# Casimir energy in one dimension: line segments and the ring

The ground-state energy of a field confined to a finite length differs from that of an equal length of an infinite line. This difference is the Casimir energy. We define it for a model transmission line on a chip and derive it twice. Route A sums the modes with an exponential cut-off and obtains the zeta-function value from the same sum. Route B turns the mode sum into a contour integral, the Abel–Plana formula, and covers a whole class of cut-offs.

## Model and definition

### The line

Take two perfectly conducting wires in a uniform, lossless, non-magnetic dielectric whose refractive index $n$ does not depend on frequency. The model keeps one field, the transverse electromagnetic mode. Its inductance $\mathcal L$ and capacitance $\mathcal C$ per unit length obey $\mathcal{LC}=n^2/c^2$.

We describe the line by a flux field $\Phi(x,t)$, with voltage $V=\partial_t\Phi$ and current $I=-\partial_x\Phi/\mathcal L$. The Lagrangian and the wave equation that follows from it are

$$\Lambda=\int dx\left[\frac{\mathcal C}{2}(\partial_t\Phi)^2-\frac{(\partial_x\Phi)^2}{2\mathcal L}\right],\qquad \partial_t^2\Phi=v^2\,\partial_x^2\Phi,\qquad v=\frac cn. \tag{1}$$

A shorted end has $V=0$. With no static flux trapped in the line, this is the Dirichlet condition (D), $\Phi=0$. An open end has $I=0$, which is the Neumann condition (N), $\partial_x\Phi=0$. On a closed ring of length $L$ we take (1) to hold along the arc length, with $\Phi(x+L)=\Phi(x)$, again without trapped flux.

### The spectra

A standing wave of wave number $k$ has frequency $\omega=vk$. On a segment of length $a$, two like ends require $\sin ka=0$, and two unlike ends require $\cos ka=0$. On the ring $kL$ is a multiple of $2\pi$, and each $k>0$ has a sine mode and a cosine mode. The positive frequencies therefore share the form

$$\omega_m=\Delta\,(m+\theta),\qquad m=0,1,2,\dots, \tag{2}$$

and each occurs $g$ times:

| Case | Length $\ell$ | Spacing $\Delta$ | Offset $\theta$ | Multiplicity $g$ |
|---|---|---|---|---|
| both ends shorted (DD) | $a$ | $\pi v/a$ | $1$ | $1$ |
| both ends open (NN) | $a$ | $\pi v/a$ | $1$ | $1$ |
| one shorted, one open (DN) | $a$ | $\pi v/a$ | $1/2$ | $1$ |
| ring | $L$ | $2\pi v/L$ | $1$ | $2$ |

In every row the mean number of modes per unit frequency is

$$\frac g\Delta=\frac{\ell}{\pi v}. \tag{3}$$

Expanding $\Phi$ in real orthonormal mode functions with amplitudes $q$ turns $\Lambda$ into a sum of terms $\tfrac12\mathcal C(\dot q^2-\omega^2q^2)$. Each mode with $\omega>0$ is thus a harmonic oscillator with ground-state energy $\hbar\omega/2$. The NN segment and the ring also have a uniform mode with $\omega=0$. Its energy is $Q^2/(2\mathcal C\ell)$, where $Q$ is the total charge on one wire, and we set $Q=0$.

### The quantity to be computed

The sum of $\hbar\omega_m/2$ diverges. We weight each term with a cut-off function $f(\tau\omega)$, where $f(0)=1$, $f$ decays at large argument, and $\tau$ is a short time:

$$E_f=\frac{\hbar g}{2}\sum_{m=0}^\infty\omega_m\,f(\tau\omega_m). \tag{4}$$

An infinite line has $dk/2\pi$ modes per unit length, with $k$ of either sign and $\omega=v|k|$. With the same cut-off its energy per unit length is

$$u_f=\frac{\hbar}{2\pi v}\int_0^\infty\omega\,f(\tau\omega)\,d\omega. \tag{5}$$

We call $u_f\ell$ the bulk term and define the Casimir energy as

$$E=\lim_{\tau\to0}\,\bigl(E_f-u_f\ell\bigr). \tag{6}$$

## Result

Both routes give, for one field of speed $v$,

$$\boxed{E_{\rm DD}=E_{\rm NN}=-\frac{\pi\hbar v}{24a},\qquad E_{\rm DN}=+\frac{\pi\hbar v}{48a},\qquad E_{\rm ring}=-\frac{\pi\hbar v}{6L}} \tag{7}$$

The ring value includes both directions of travel. Energies of independent fields add, so a model fibre loop with two polarisations that each obey (1) has $-\pi\hbar c/(3nL)$.

**Forces.** Take a line of fixed total length $D$, shorted at $x=D$, and place a movable short at $x=a$. The two parts have separate spectra. Their bulk terms add up to $u_fD$, which does not depend on $a$. If the end at $x=0$ is shorted too, the force on the movable short, counted positive towards larger $a$, is

$$F=-\frac{\partial}{\partial a}\bigl[E_{\rm DD}(a)+E_{\rm DD}(D-a)\bigr]=-\frac{\pi\hbar v}{24a^2}+\frac{\pi\hbar v}{24(D-a)^2}.$$

For $D\to\infty$ this leaves the attraction $F_{\rm DD}=-\pi\hbar v/(24a^2)$. If the end at $x=0$ is open, $E_{\rm DN}(a)$ replaces $E_{\rm DD}(a)$, and the limit is the repulsion $F_{\rm DN}=+\pi\hbar v/(48a^2)$.

**Opening a ring.** Cutting a ring gives an NN segment of the same length. The bulk term is unchanged, so the ground-state energy rises by $E_{\rm NN}(L)-E_{\rm ring}(L)=\pi\hbar v/(8L)$.

**Numbers for the model.** With an assumed index $n$ = 2, the speed is 1.50 × 10⁸ m/s. Take segments with $a$ = 0.1 mm and a ring with $L$ = 0.2 mm. Since $L=2a$, they share the mode spacing $\Delta/2\pi$ = 749 GHz.

| Case | Casimir energy (meV) | Force for $D\to\infty$ (N) |
|---|---|---|
| DD | −0.129 | −2.07 × 10⁻¹⁹ |
| DN | 0.0646 | 1.03 × 10⁻¹⁹ |
| ring | −0.258 | – |

Opening this model ring raises its ground-state energy by 0.194 meV.

## Route A: exponential cut-off and zeta function

### A1. Sum the modes

Choose $f(z)=e^{-z}$. From here on $t=\tau\Delta$ denotes the dimensionless cut-off parameter. Because the frequencies (2) are equally spaced, the weights form a geometric series:

$$K(t)=\sum_{m=0}^\infty e^{-t(m+\theta)}=\frac{e^{-\theta t}}{1-e^{-t}}. \tag{8}$$

The series and its derivative converge uniformly for $t\ge t_0>0$, so we may differentiate term by term. Each term then gains the factor $m+\theta$ that (4) needs:

$$E_f=\frac{\hbar g\Delta}{2}\,S(t),\qquad S(t)=\sum_{m=0}^\infty(m+\theta)\,e^{-t(m+\theta)}=-K'(t). \tag{9}$$

### A2. Expand for small $t$

The two factors in (8) have the expansions

$$e^{-\theta t}=1-\theta t+\frac{\theta^2t^2}{2}+O(t^3),\qquad \frac1{1-e^{-t}}=\frac1t+\frac12+\frac t{12}+O(t^3).$$

In their product the coefficient of $t$ is $\tfrac1{12}-\tfrac\theta2+\tfrac{\theta^2}2$. In terms of the Bernoulli polynomial $B_2(\theta)=\theta^2-\theta+\tfrac16$,

$$K(t)=\frac1t+\Bigl(\frac12-\theta\Bigr)+\frac{B_2(\theta)}{2}\,t+O(t^2). \tag{10}$$

This is a Laurent series, convergent for $0<|t|<2\pi$, and it too may be differentiated term by term. The constant drops out:

$$S(t)=\frac1{t^2}-\frac{B_2(\theta)}2+O(t).$$

For the two offsets in the table, the closed forms and their expansions to the next order are

$$\theta=1:\quad S=\frac1{4\sinh^2(t/2)}=\frac1{t^2}-\frac1{12}+\frac{t^2}{240}+O(t^4), \tag{11}$$

$$\theta=\tfrac12:\quad S=\frac{\cosh(t/2)}{4\sinh^2(t/2)}=\frac1{t^2}+\frac1{24}-\frac{7t^2}{1920}+O(t^4). \tag{12}$$

### A3. Identify the divergent term

By (9) and (3), the term $1/t^2$ contributes

$$\frac{\hbar g\Delta}{2\tau^2\Delta^2}=\frac{\hbar\,\ell}{2\pi v\tau^2}$$

to $E_f$. For the exponential cut-off the integral in (5) equals $1/\tau^2$, so $u_f=\hbar/(2\pi v\tau^2)$. The divergent term is therefore the bulk term $u_f\ell$, whatever the end conditions. Subtracting it and letting $\tau\to0$ leaves

$$E=-\frac{\hbar g\Delta}{4}\,B_2(\theta). \tag{13}$$

Since $B_2(1)=\tfrac16$, like ends give $-\hbar\Delta/24=-\pi\hbar v/(24a)$. Since $B_2(\tfrac12)=-\tfrac1{12}$, unlike ends give $+\hbar\Delta/48=+\pi\hbar v/(48a)$. The ring has $\theta=1$, $g=2$ and $\Delta=2\pi v/L$, and gives $-\hbar\Delta/12=-\pi\hbar v/(6L)$. These are the values (7).

### A4. The zeta function from the same kernel

The zeta scheme replaces the cut-off by a complex power. With an arbitrary reference frequency $\mu$, define for $\operatorname{Re}s>1$

$$E_\zeta(s)=\frac{\hbar g\mu}{2}\sum_{m=0}^\infty\Bigl(\frac{\omega_m}{\mu}\Bigr)^{-s}=\frac{\hbar g\mu}{2}\Bigl(\frac\mu\Delta\Bigr)^{s}\zeta(s,\theta), \tag{14}$$

where $\zeta(s,\theta)=\sum_m(m+\theta)^{-s}$ is the Hurwitz zeta function. At $s=-1$ the terms become the zero-point energies, and the scheme assigns to their sum the analytic continuation of (14) to that point.

To construct the continuation, start from Euler's integral

$$\Gamma(s)\,(m+\theta)^{-s}=\int_0^\infty t^{s-1}e^{-t(m+\theta)}\,dt.$$

For $\operatorname{Re}s>1$ absolute convergence lets us sum over $m$ under the integral. The result is the Mellin transform of the kernel (8):

$$\Gamma(s)\,\zeta(s,\theta)=\int_0^\infty t^{s-1}K(t)\,dt.$$

Split the integral at $t=1$. On the interval from 0 to 1, subtract the three terms shown in (10) and integrate them separately:

$$\Gamma(s)\,\zeta(s,\theta)=\frac1{s-1}+\frac{\tfrac12-\theta}{s}+\frac{B_2(\theta)}{2(s+1)}+H(s), \tag{15}$$

$$H(s)=\int_0^1t^{s-1}\Bigl[K-\frac1t-\frac12+\theta-\frac{B_2}{2}t\Bigr]dt+\int_1^\infty t^{s-1}K\,dt.$$

The bracket is $O(t^2)$, so the first integral is analytic for $\operatorname{Re}s>-2$. The second is analytic for all $s$, because $K$ decays like $e^{-\theta t}$. Equation (15) thus continues $\zeta(s,\theta)$ to a region that contains $s=-1$.

Now divide by $\Gamma(s)$. The factor $1/\Gamma(s)=s(s+1)/\Gamma(s+2)$ behaves as $-(s+1)$ near $s=-1$. It removes every term of (15) that is finite there and turns the pole into a finite value:

$$\zeta(-1,\theta)=-\frac{B_2(\theta)}2,\qquad \zeta(-1,1)=-\frac1{12},\qquad \zeta(-1,\tfrac12)=\frac1{24}.$$

In (14) the frequency $\mu$ cancels at $s=-1$, and $E_\zeta(-1)=-\hbar g\Delta B_2(\theta)/4$, which is (13). The two schemes agree because both extract the coefficient of $t$ in (10). The term $1/t$, which produced the bulk energy in A3, produces the pole at $s=1$ in (15) and contributes nothing at $s=-1$.

## Route B: the Abel–Plana formula

### B1. The mode condition and the cut-off

This route starts from the requirement that a travelling wave reproduce itself after one round trip. The trip takes a time $T=2a/v$ on a segment and $T=L/v$ on the ring. The reflection amplitude of $\Phi$ is $-1$ at a short and $+1$ at an open end. Let $\sigma$ be the product of the amplitudes met on one trip, so that $\sigma=+1$ for DD, NN and the ring, and $\sigma=-1$ for DN. With $\Delta=2\pi/T$ and $z=\omega/\Delta$, the mode condition is

$$\sigma e^{i\omega T}=\sigma e^{2\pi iz}=1. \tag{16}$$

Its positive roots $z_m$ are the integers for $\sigma=+1$ and the half-odd integers for $\sigma=-1$. On the ring each root counts twice, once for each direction.

We admit any cut-off $f$ that is analytic on the closed half-plane $\operatorname{Re}z\ge0$, is real on the real axis, has $f(0)=1$, and obeys

$$|f(z)|\le\frac{M}{(1+\operatorname{Re}z)^3} \tag{17}$$

there for some constant $M$. Both $e^{-z}$ and $(1+z)^{-3}$ belong to this class. Put $G(z)=z\,f(tz)$, with $t=\tau\Delta$. Substituting $\omega=\Delta x$ in (5) and using (3), we find that the quantity in (6) is a sum minus an integral:

$$E_f-u_f\ell=\frac{\hbar g\Delta}{2}\left[\sum_mG(z_m)-\int_0^\infty G(x)\,dx\right]. \tag{18}$$

### B2. Write the sum as a contour integral

Define two functions,

$$p_\pm(z)=\frac1{\sigma e^{\mp2\pi iz}-1}.$$

The function $p_+$ decays exponentially in the upper half-plane and $p_-$ in the lower one. Since $\sigma^2=1$, they satisfy $p_++p_-=-1$. At each root of (16), $p_-$ has a simple pole with residue $1/(2\pi i)$.

Take the rectangle $0\le\operatorname{Re}z\le R$, $|\operatorname{Im}z|\le Y$, with $R$ midway between two neighbouring roots. For $\sigma=+1$ the functions $p_\pm$ have a pole at $z=0$, on the boundary, but $G(0)=0$ cancels it. The residue theorem, with the boundary run anticlockwise, gives

$$\sum_{0<z_m<R}G(z_m)=\oint G(z)\,p_-(z)\,dz.$$

On the upper half of the boundary, which runs from $R$ to $0$, replace $p_-$ by $-1-p_+$. The term $-1$ multiplies the analytic function $G$, so its path can be moved onto the real axis, where it gives $\int_0^RG\,dx$. What remains is the integral of $-Gp_+$ over the upper half and of $Gp_-$ over the lower half.

On the horizontal sides these integrands are bounded by a constant times $(R+Y)/(e^{2\pi Y}-1)$, so those sides vanish as $Y\to\infty$. On the right side, $z=R+iy$, we have $\sigma e^{2\pi iR}=-1$, and (17) bounds the integrands by

$$\frac{M\,(R+|y|)}{(1+tR)^3\,\bigl(e^{2\pi|y|}+1\bigr)}.$$

The integral of this bound over $y$ vanishes as $R\to\infty$ at fixed $t$.

The left side runs down the imaginary axis. For $y>0$, both $p_+(iy)$ and $p_-(-iy)$ equal $1/(\sigma e^{2\pi y}-1)$. With this weight, the upper part contributes $iG(iy)\,dy$ and the lower part $-iG(-iy)\,dy$. Collecting the terms gives the Abel–Plana formula for a function with $G(0)=0$:

$$\sum_mG(z_m)-\int_0^\infty G(x)\,dx=i\int_0^\infty\frac{G(iy)-G(-iy)}{\sigma e^{2\pi y}-1}\,dy. \tag{19}$$

### B3. Remove the cut-off

Because $f$ is real on the real axis, $f(-ity)$ is the complex conjugate of $f(ity)$. Hence $G(iy)-G(-iy)=2iy\operatorname{Re}f(ity)$, and (18) becomes

$$E_f-u_f\ell=-\hbar g\Delta\int_0^\infty\frac{y\,\operatorname{Re}f(ity)}{\sigma e^{2\pi y}-1}\,dy. \tag{20}$$

This holds for every $\tau>0$. By (17), $|f|\le M$ on the imaginary axis, so the integrand has an integrable bound that does not depend on $t$. The dominated convergence theorem then allows the limit $t\to0$ under the integral, where $f$ tends to $f(0)=1$:

$$E=-\hbar g\Delta\,J_\sigma,\qquad J_\sigma=\int_0^\infty\frac{y\,dy}{\sigma e^{2\pi y}-1}. \tag{21}$$

The function $f$ has disappeared, so all cut-offs in the class give the same Casimir energy.

### B4. Evaluate the integral

For $y>0$ expand the weight as $\sum_{j\ge1}\sigma^je^{-2\pi jy}$. The integrated series converges absolutely, so we may integrate term by term:

$$J_\sigma=\frac1{4\pi^2}\sum_{j=1}^\infty\frac{\sigma^j}{j^2}.$$

For $\sigma=+1$ the series is Euler's sum $\pi^2/6$. Its even terms add up to a quarter of this and its odd terms to three quarters. For $\sigma=-1$ the odd terms change sign, which gives $-\pi^2/12$. Therefore

$$J_+=\frac1{24},\qquad J_-=-\frac1{48}.$$

Equation (21) now gives $-\pi\hbar v/(24a)$ for like ends and $+\pi\hbar v/(48a)$ for unlike ends. For the ring, $g\Delta=4\pi v/L$, and it gives $-\pi\hbar v/(6L)$. These are again the values (7), obtained without the kernel $K$ or its expansion.

### B5. The Lifshitz form

Put $\xi=\Delta y$ in (21), so that $i\xi$ is an imaginary frequency. The derivative of $\ln(1-\sigma e^{-\xi T})$ with respect to $\xi$ is $T/(\sigma e^{\xi T}-1)$. An integration by parts, whose boundary terms vanish, gives the one-dimensional Lifshitz formula

$$E=\frac{\hbar g}{2\pi}\int_0^\infty\ln\bigl(1-\sigma e^{-\xi T}\bigr)\,d\xi. \tag{22}$$

The logarithm is negative at every $\xi>0$ for $\sigma=+1$ and positive for $\sigma=-1$. The sign of the Casimir energy is therefore opposite to the sign that a wave acquires on one round trip.

## The two routes at finite cut-off

The function $\operatorname{Re}f(i\epsilon)$ is even in $\epsilon$, analytic near zero and bounded. It therefore differs from $1-\tfrac12f''(0)\,\epsilon^2$ by at most a constant times $\epsilon^4$. Inserting this in (20) gives

$$E_f-u_f\ell=E+\frac{\hbar g\Delta}{2}\,f''(0)\,t^2\int_0^\infty\frac{y^3\,dy}{\sigma e^{2\pi y}-1}+O(t^4). \tag{23}$$

By the expansion used in B4, the integral is $6\sum_j\sigma^j/(2\pi j)^4$. With $\sum_jj^{-4}=\pi^4/90$, it equals $1/240$ for $\sigma=+1$ and $-7/1920$ for $\sigma=-1$. The exponential cut-off has $f''(0)=1$, so (23) reproduces the $t^2$ terms of (11) and (12).

The table lists the ratio $(E_f-u_f\ell)/E$ for $\sigma=+1$. The exponential cut-off is evaluated from (11) and the rational one from (20).

| $t=\tau\Delta$ | $f=e^{-z}$ | $f=(1+z)^{-3}$ |
|---|---|---|
| 1 | 0.9519 | 0.6855 |
| 0.3 | 0.9955 | 0.9510 |
| 0.1 | 0.9995 | 0.9941 |

By (23) the ratio approaches 1 as $1-f''(0)\,t^2/20$. This is $1-t^2/20$ for the exponential cut-off and $1-3t^2/5$ for the rational one, which has $f''(0)=12$.

Compared with these two parabolas, the exact ratios for $\sigma=+1$, plotted against $t$, lie higher at finite cut-off and reach the same limit 1 as $t\to0$. The exponential cut-off stays close to its parabola over the whole range shown. The rational one falls faster and leaves its parabola earlier: at $t$ = 1 its ratio is 0.69, where the parabola gives 0.40.

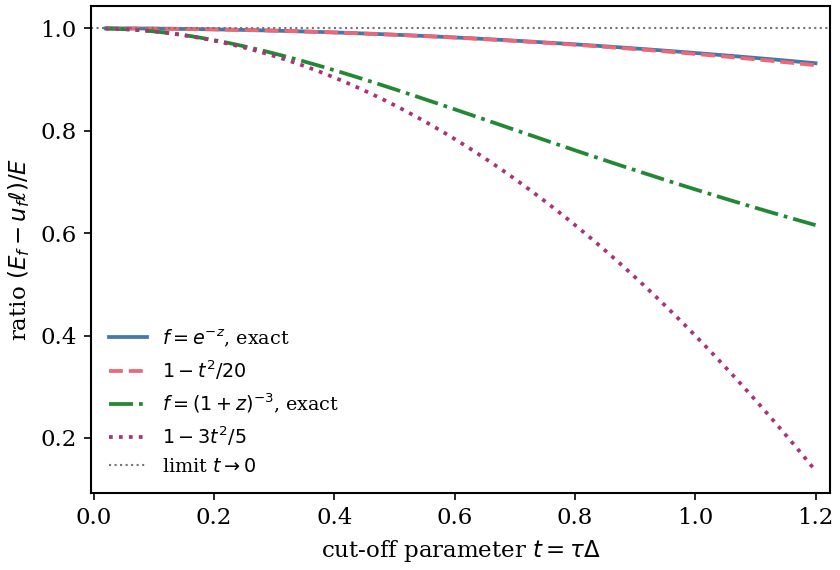

## What each route assumes

### Premises common to both

1. The field obeys the linear, lossless wave equation (1), with one speed $v$ at all frequencies.
2. The end conditions hold at all frequencies, and the ring contains no reflecting point. Together with the first premise, this makes the frequencies equally spaced.
3. The field is in its ground state, with no net charge and no trapped flux.
4. The energy is measured against an equal length of infinite line, and the cut-off is the same function of frequency for every length.

The fourth premise is what makes the bulk terms cancel in the force. Suppose instead that $t$ were held fixed as $a$ changes, which is a cut-off in mode number. The divergent term in (9) would then be $\pi\hbar v/(2at^2)$. It would vary as $1/a$, like $E$ itself, and add to the force a term that diverges as $t\to0$.

### Route A

The cut-off calculation assumes the particular weight $e^{-\tau\omega}$ and uses the equal spacing to sum a geometric series. It establishes the limit (6) for that weight and makes no statement about other weights.

The zeta calculation assumes a different definition: the energy is the value at $s=-1$ of the continued function (14). No subtraction appears in it, so its agreement with (6) has to be derived. The derivation in A4 rests on the form of (10), which consists of integer powers of $t$ without logarithms. A term $\kappa\,t\ln t$ in $K$ would add $-\kappa/(s+1)^2$ to (15) and leave a pole in $\zeta(s,\theta)$ at $s=-1$. The same term would add $-\kappa(\ln t+1)$ to $S$, so neither scheme would give a finite value. The closed form (8) shows that $\kappa=0$ for the spectra (2).

### Route B

The contour calculation assumes the mode condition (16) with a constant $\sigma=\pm1$, and a cut-off with $f(0)=1$ that is analytic in the right half-plane, real on the real axis and bounded as in (17). Analyticity permits the residue theorem. The bound removes the far sides of the rectangle and justifies the limit under the integral. The route needs no continuation in an exponent, and it proves that $E$ is the same for every cut-off in this class.

Some condition on $f$ is necessary, as a sharp cut-off shows. Let $f$ equal 1 up to argument 1 and vanish beyond it, which is not analytic. Take $\theta=1$ and write $1/t=N+\rho$, with $N$ an integer and $0\le\rho<1$. The bracket in (18) becomes

$$\frac{N(N+1)}2-\frac{(N+\rho)^2}{2}=N\Bigl(\frac12-\rho\Bigr)-\frac{\rho^2}2.$$

As $t\to0$, $\rho$ sweeps repeatedly from 0 to 1 while $N$ grows. The bracket oscillates with growing amplitude, and the limit (6) does not exist for this cut-off.